# Appendix: Leading errors of the frequency and period methods of film weighing

## Model and conventions

A quartz plate of thickness $h_q$ occupies $-h_q<z<0$ and carries a uniform film of thickness $h_f$ in $0<z<h_f$. The two layers vibrate in thickness shear: the displacement $u(z)\cos\omega t$ is parallel to the faces and does not depend on the lateral coordinates. Each layer is homogeneous, linearly elastic and free of loss, with density $\rho_i$ and shear modulus $G_i$, where $i=q$ for the plate and $i=f$ for the film. The layers are bonded without slip, and the two outer faces are free of traction. The electrodes are given no mass, the piezoelectric coupling is taken as absorbed in a constant $G_q$, and no material constant changes during deposition.

The shear-wave speeds, the acoustic impedances and the masses per unit area are

$$v_i=\sqrt{G_i/\rho_i},\qquad Z_i=\rho_i v_i,\qquad m_q=\rho_q h_q,\qquad m=\rho_f h_f .$$

Below, "mass" means mass per unit area, and the "true mass" is the film mass $m$ of this model. The fundamental resonance lies at $f_q$ for the bare plate and moves to $f=\omega/2\pi$ under the film. The relative frequency shift and the impedance ratio are defined by

$$e=\frac{f_q-f}{f_q},\qquad Z=\frac{Z_q}{Z_f}.$$

With the plate in the numerator, $Z<1$ describes a film of higher impedance than the plate. We abbreviate

$$x=\pi e,\qquad s=1-Z^2 .$$

Unless another range is stated, $0<e<1/2$. Order symbols refer to $e\to0$ at fixed $Z$.

## Problem 1. The resonance condition

Find the condition for a free vibration of the coated plate in terms of the acoustic phases $a=\omega h_q/v_q$ and $b=\omega h_f/v_f$ of the two layers. Express these phases through $e$, $Z$ and $m/m_q$.

**Solution.** The amplitude of the shear stress is $\sigma=G_i\,du/dz$. Newton's law, $-\rho_i\omega^2u=d\sigma/dz$, gives $d^2u/dz^2+k_i^2u=0$ in each layer, with $k_i=\omega/v_i$. The solutions whose stress vanishes at the outer faces are

$$u_q=A\cos k_q(z+h_q),\qquad u_f=B\cos k_f(h_f-z).$$

Displacement and stress are continuous at $z=0$. Since $G_ik_i=\omega Z_i$, these two conditions read

$$A\cos a=B\cos b,\qquad -Z_qA\sin a=Z_fB\sin b .$$

A nonzero pair $(A,B)$ exists when the determinant of this system vanishes. After division by $Z_f$ the condition is

$$Z\sin a\cos b+\cos a\sin b=0. \tag{1}$$

For the bare plate $b=0$, so $\sin a=0$. The lowest positive root, $a=\pi$, gives the fundamental frequency

$$f_q=\frac{v_q}{2h_q}=\frac{Z_q}{2m_q}.$$

The transit time of a shear wave through a layer equals the mass of the layer divided by its impedance, because $h_i/v_i=\rho_ih_i/Z_i$. The phases of the coated plate are therefore

$$a=\frac{\omega m_q}{Z_q}=\pi(1-e),\qquad b=\frac{\omega m}{Z_f}=\pi Z(1-e)\,\frac{m}{m_q}. \tag{2}$$

## Problem 2. The true mass

Solve the resonance condition for $m$ on the branch that starts from the fundamental of the bare plate. Show that mass and frequency shift determine each other uniquely on this branch, and find the limit of light loading.

**Solution.** For $e<1/2$ we have $\cos a\neq0$. If $\cos b$ were zero, Eq. (1) would require $\sin b=0$ as well, which is impossible. We may therefore divide Eq. (1) by $\cos a\cos b$. With $\tan a=\tan(\pi-x)=-\tan x$ the result is

$$\tan b=Z\tan x. \tag{3}$$

Its solutions are $b=\arctan(Z\tan x)+n\pi$, with integer $n$ and the principal value of the arctangent. The branch on which the film phase vanishes together with the frequency shift has $n=0$. Inserting this phase in Eq. (2) gives

$$\frac{m}{m_q}=\frac{\arctan\left(Z\tan\pi e\right)}{\pi Z(1-e)}. \tag{4}$$

As $e$ runs from $0$ to $1/2$, the numerator rises from $0$ to $\pi/2$ and the denominator falls from $\pi Z$ to $\pi Z/2$. The mass thus increases strictly from $0$ to $m_q/Z$, and each mass in this interval belongs to one shift.

For light loading the numerator is $\pi Ze+O(e^3)$. The impedance ratio cancels from the leading term, and

$$m=m_q\,e+O(e^2).$$

## Problem 3. Two readings that need no film impedance

The frequency method takes the mass to be proportional to the fall in frequency. The period method takes it to be proportional to the rise of the period $\tau=1/f$ above $\tau_q=1/f_q$. Fix both constants of proportionality by the limit of light loading, compare the two readings, and examine the case $Z=1$.

**Solution.** The relative rise of the period is $(\tau-\tau_q)/\tau_q=f_q/f-1=e/(1-e)$. Both readings must reduce to $m_qe$ for small $e$, so they are

$$m_F=m_q\,\frac{f_q-f}{f_q}=m_q\,e,\qquad m_P=m_q\,\frac{\tau-\tau_q}{\tau_q}=m_q\,\frac{e}{1-e}. \tag{5}$$

They differ in the frequency by which the shift is divided: $f_q$ in the first and $f$ in the second. Consequently

$$m_F=(1-e)\,m_P , \tag{6}$$

and the frequency reading lies below the period reading by the fraction $e$, whatever the value of $Z$.

For $Z=1$, Eq. (1) becomes $\sin(a+b)=0$, and the fundamental has $a+b=\pi$. By Eq. (2) with $Z_f=Z_q$, this means $\omega(m_q+m)/Z_q=\pi$, or

$$\tau=\frac{2(m_q+m)}{Z_q}=2\left(\frac{h_q}{v_q}+\frac{h_f}{v_f}\right).$$

The period is the round-trip time of a shear wave through both layers, and it is linear in the film mass. Subtracting $\tau_q=2m_q/Z_q$ and dividing by $\tau_q$ gives $m=m_P$.

Within the model the period method is therefore exact for $Z=1$. This argument did not use $e<1/2$, so it holds for any film mass. It requires equal impedances, while the densities and wave speeds of the two layers may differ. By Eq. (6), the frequency method is low by the fraction $e$ even in this matched case.

## Problem 4. The correction to the period method

Define the correction factor $K=m/m_P$. Write it as an integral, determine the sign of $K-1$, and expand $K$ through fourth order in $e$.

**Solution.** The factor $1-e$ cancels when Eq. (4) is divided by $m_P$ from Eq. (5), leaving

$$K=\frac{\arctan(Z\tan x)}{Zx}. \tag{7}$$

The chain rule gives

$$\frac{d}{dy}\,\frac{\arctan(Z\tan y)}{Z}=\frac{1}{\cos^2y+Z^2\sin^2y}=\frac{1}{1-s\sin^2y}\equiv g(y).$$

The arctangent vanishes at $y=0$, so $K$ is the mean of $g$ over the interval from $0$ to $x$:

$$K=\frac1x\int_0^x g(y)\,dy. \tag{8}$$

The denominator of $g$ is positive for every $Z>0$. For $Z<1$ we have $s>0$ and $g>1$ inside the interval, so $K>1$ and the period method reads low. For $Z>1$ we have $s<0$ and $g<1$, so it reads high. In the range $0<e<1/2$ the period reading thus equals the true mass if and only if $Z=1$.

For the expansion, insert $\sin^2y=y^2-y^4/3+O(y^6)$ in the geometric series for $g$:

$$g(y)=1+s\sin^2y+s^2\sin^4y+O(y^6)=1+sy^2+\left(s^2-\frac s3\right)y^4+O(y^6).$$

The means of $y^2$ and $y^4$ over the interval are $x^2/3$ and $x^4/5$. With $3s-1=2-3Z^2$ we obtain

$$\frac{m}{m_P}=1+\frac{1-Z^2}{3}(\pi e)^2+\frac{(1-Z^2)(2-3Z^2)}{15}(\pi e)^4+O(e^6). \tag{9}$$

Odd powers are absent because Eq. (7) is an even function of $x$. The period method therefore has no relative error of first order in $e$ for any impedance ratio, and the term that follows its quadratic correction is of fourth order.

## Problem 5. The two parts of the quadratic coefficient

Show that the film loads the plate like a rigid layer of some effective mass $m_{\mathrm{eff}}$. Use this mass to separate the contributions $1$ and $-Z^2$ to the quadratic coefficient in Eq. (9).

**Solution.** A rigid layer of mass $m_{\mathrm{eff}}$ moves with the surface of the plate, and Newton's law requires the interface stress $\sigma=\omega^2m_{\mathrm{eff}}\,u$. For the elastic film, the solution $u_f$ of Problem 1 gives at $z=0$

$$\frac{\sigma}{u}=\omega Z_f\tan b=\omega^2m\,\frac{\tan b}{b},$$

where $b=\omega m/Z_f$ was used in the second step. Hence $m_{\mathrm{eff}}=m\tan b/b$, which exceeds $m$ for $0<b<\pi/2$.

Equation (2) gives $m/b=m_q/(Za)$, and Eq. (3) then gives $m_{\mathrm{eff}}=m_q\tan x/a$. Since $m_P=m_qx/a$, the effective mass is also $m_{\mathrm{eff}}=m_P\tan x/x$. Equating the two expressions factorizes the correction:

$$K=\frac{\tan x}{x}\cdot\frac{b}{\tan b}. \tag{10}$$

The first factor, $1+x^2/3+O(x^4)$, does not contain $Z$. It converts the period reading into the rigid mass that would produce the observed shift. The second factor is $1-b^2/3+O(b^4)$, which equals $1-Z^2x^2/3+O(x^4)$ because $b=Zx+O(x^3)$. It removes the extra load caused by the shear deformation of the film. The two factors act in opposite directions, and for $Z=1$, where $b=x$, they cancel.

## Problem 6. A bound on the remainder

Let $R=K-1-sx^2/3$ be the remainder after the quadratic correction. Bound $R$ from both sides at finite $e$, for $0<Z<1$ and $sx^2<1$.

**Solution.** Under these premises $0<s<1$. For an upper bound, use $\sin^2y\le y^2$ and $y\le x$:

$$g(y)\le\frac{1}{1-sy^2}=1+sy^2+\frac{s^2y^4}{1-sy^2}\le1+sy^2+\frac{s^2y^4}{1-sx^2}.$$

For a lower bound, use $1/(1-w)\ge1+w$ for $0\le w<1$, with $w=s\sin^2y$. On $0\le y<\pi/2$ we have $\sin y\ge y-y^3/6\ge0$, and squaring gives $\sin^2y\ge y^2-y^4/3$. Therefore

$$g(y)\ge1+sy^2-\frac{sy^4}{3}.$$

Averaging both inequalities as in Eq. (8) yields

$$-\frac{s\,x^4}{15}\le R\le\frac{s^2x^4}{5\,(1-sx^2)}. \tag{11}$$

Both limits are of fourth order in $e$, and both vanish as $Z\to1$.

## Problem 7. The errors of the two methods

Define the relative shortfalls $\delta_F=(m-m_F)/m$ and $\delta_P=(m-m_P)/m$, so that a positive value means a low reading. Find their leading terms. Then find the largest shift that each method admits for a small tolerance $\varepsilon$ on the magnitude of its shortfall.

**Solution.** From $m_P=m/K$ and Eq. (9),

$$\delta_P=1-\frac1K=\frac{1-Z^2}{3}(\pi e)^2+O(e^4). \tag{12}$$

Equation (6) gives $m_F/m=(1-e)(1-\delta_P)$, and hence

$$\delta_F=e+(1-e)\,\delta_P=e+\frac{1-Z^2}{3}(\pi e)^2+O(e^3). \tag{13}$$

To leading order the frequency method is thus low by the relative amount $e$, independently of the film. The impedance ratio first enters at second order, where the error of the period method begins. A thickness obtained by dividing either reading by the true film density has the same relative shortfall as the mass.

For $Z<1$ the results of Problems 3 and 4 give the ordering $m_F<m_P<m$ over the whole range $0<e<1/2$. In this case $g$ increases with $y$, so its mean $K$ increases with $e$. Both $\delta_P=1-1/K$ and $\delta_F=1-(1-e)/K$ then increase with $e$, and a tolerance is met up to a single limiting shift for each method.

Setting the magnitudes of the leading terms equal to $\varepsilon$ gives, for $\varepsilon\to0$ and $Z\ne1$,

$$e_F\simeq\varepsilon,\qquad e_P\simeq\frac1\pi\sqrt{\frac{3\varepsilon}{|1-Z^2|}}. \tag{14}$$

The admissible shift scales with the tolerance for the frequency method and with its square root for the period method.

## Problem 8. The errors of the deposition rate

Each method indicates a rate equal to the time derivative of its reading. Take the growth to be quasi-static, so that Eq. (4) holds at each instant. Find the relative shortfalls $\eta_F$ and $\eta_P$ of the indicated rates when the accumulated film has produced the shift $e$.

**Solution.** All three masses depend on time through $e$, so the ratios of their rates are the ratios of their derivatives with respect to $e$. Equation (5) gives

$$\frac{dm_F}{de}=m_q,\qquad\frac{dm_P}{de}=\frac{m_q}{(1-e)^2}.$$

The true mass is $m=m_q\,eK/(1-e)$, and Eq. (8) implies $d(eK)/de=g(x)$. The quotient rule then gives

$$Q\equiv\frac{dm}{dm_P}=(1-e)\,g(x)+eK=1+s(\pi e)^2\left(1-\frac{2e}{3}\right)+O(e^4), \tag{15}$$

where the last step uses $g(x)=1+sx^2+O(x^4)$ and Eq. (9). The rate shortfalls, again relative to the true value, are

$$\eta_P=1-\frac1Q=(1-Z^2)(\pi e)^2+O(e^3),\qquad \eta_F=1-\frac{(1-e)^2}{Q}=2e+O(e^2). \tag{16}$$

At leading order the rate error is twice the mass error for the frequency method and three times the mass error for the period method. Equation (16) also gives the error in weighing a further layer of the same material, in the limit of small added mass. That error is set by the shift already accumulated, and it stays finite as the added layer becomes thinner.

## Problem 9. A chromium film

Represent a chromium deposit by a model film with the assumed impedance ratio $Z$ = 0.31 and the assumed density $\rho_f$ = 7000 kg/m³. The model plate has the assumed values $f_q$ = 6 MHz and $m_q$ = 0.75 kg/m². The observed shift is $e$ = 0.02. All results of this problem belong to this model.

(a) Evaluate the correction to the period method and check its remainder.

(b) Find the limiting shift of each method for the mass tolerance $\varepsilon$ = 0.01.

(c) Compare the masses, thicknesses and rates given by the two methods with the true ones.

**Solution.** (a) The dimensionless parameters are $x$ = 0.06283 and $s$ = 0.9039. The quadratic term of Eq. (9) is $sx^2/3$ = 0.001189. In the decomposition of Problem 5, it is the rigid-layer term $x^2/3$ = 0.001316 less the film-deformation term $Z^2x^2/3$ = 1.265 × 10⁻⁴.

The closed form, Eq. (7), gives $K$ = 1.0011911, so the remainder is $R$ = 1.610 × 10⁻⁶. The premises of Problem 6 are met, and $R$ lies between the limits −9.39 × 10⁻⁷ and 2.56 × 10⁻⁶ of Eq. (11). The quartic term of Eq. (9) is 1.608 × 10⁻⁶, which reproduces $R$ to better than one percent.

(b) Solving $\delta_F=\varepsilon$ and $\delta_P=\varepsilon$ numerically, with $K$ from Eq. (7), gives $e_F$ = 0.009722 and $e_P$ = 0.05795. The leading-order estimates of Eq. (14) are 0.01 and 0.05799. The observed shift lies between $e_F$ and $e_P$, so the period reading meets the tolerance and the frequency reading does not.

The shift $e$ is varied in the figure at fixed $Z$ = 0.31, with the exact shortfalls $\delta_F$ and $\delta_P$ and their leading terms drawn on logarithmic axes. At small shifts the curves have slopes 1 and 2, and they reach the tolerance at $e_F$ = 0.009722 and $e_P$ = 0.05795, on either side of the observed shift. For this film $\delta_P$ stays close to its quadratic term over the whole range shown, while $\delta_F$ rises above $e$ as the impedance part $(1-e)\delta_P$ grows.

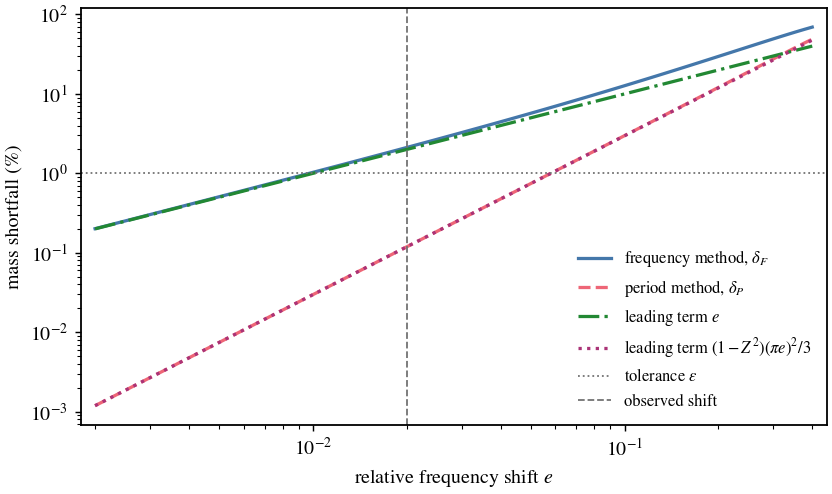

(c) The loaded plate resonates at $f=f_q(1-e)$ = 5.88 MHz, which is 120 kHz below the bare plate. The masses follow from Eqs. (4) and (5), and the thicknesses from division by $\rho_f$. The shortfalls are calculated from the closed forms in Eqs. (12), (13), (15) and (16).

| Evaluation | Mass (g/m²) | Thickness (nm) | Mass shortfall (%) | Rate shortfall (%) |
|---|---|---|---|---|
| Frequency method | 15.000 | 2142.9 | 2.12 | 4.30 |
| Period method | 15.306 | 2186.6 | 0.119 | 0.352 |
| True value, Eq. (4) | 15.324 | 2189.2 | 0 | 0 |

The relative shortfalls are functions of $e$ and $Z$, so they do not depend on the values assumed for $f_q$, $m_q$ and $\rho_f$. The frequency method misses 46.3 nm of the model film. Its mass shortfall of 2.12 % consists of the first-order part $e$, which is 2.00 %, and the impedance part $(1-e)\delta_P$, which is 0.12 %. The period method misses 2.60 nm, or 0.119 %, an error smaller by a factor of 17.8. Multiplying the period reading by $1+(1-Z^2)(\pi e)^2/3$ reduces its relative shortfall to $R/K$ = 1.61 × 10⁻⁶.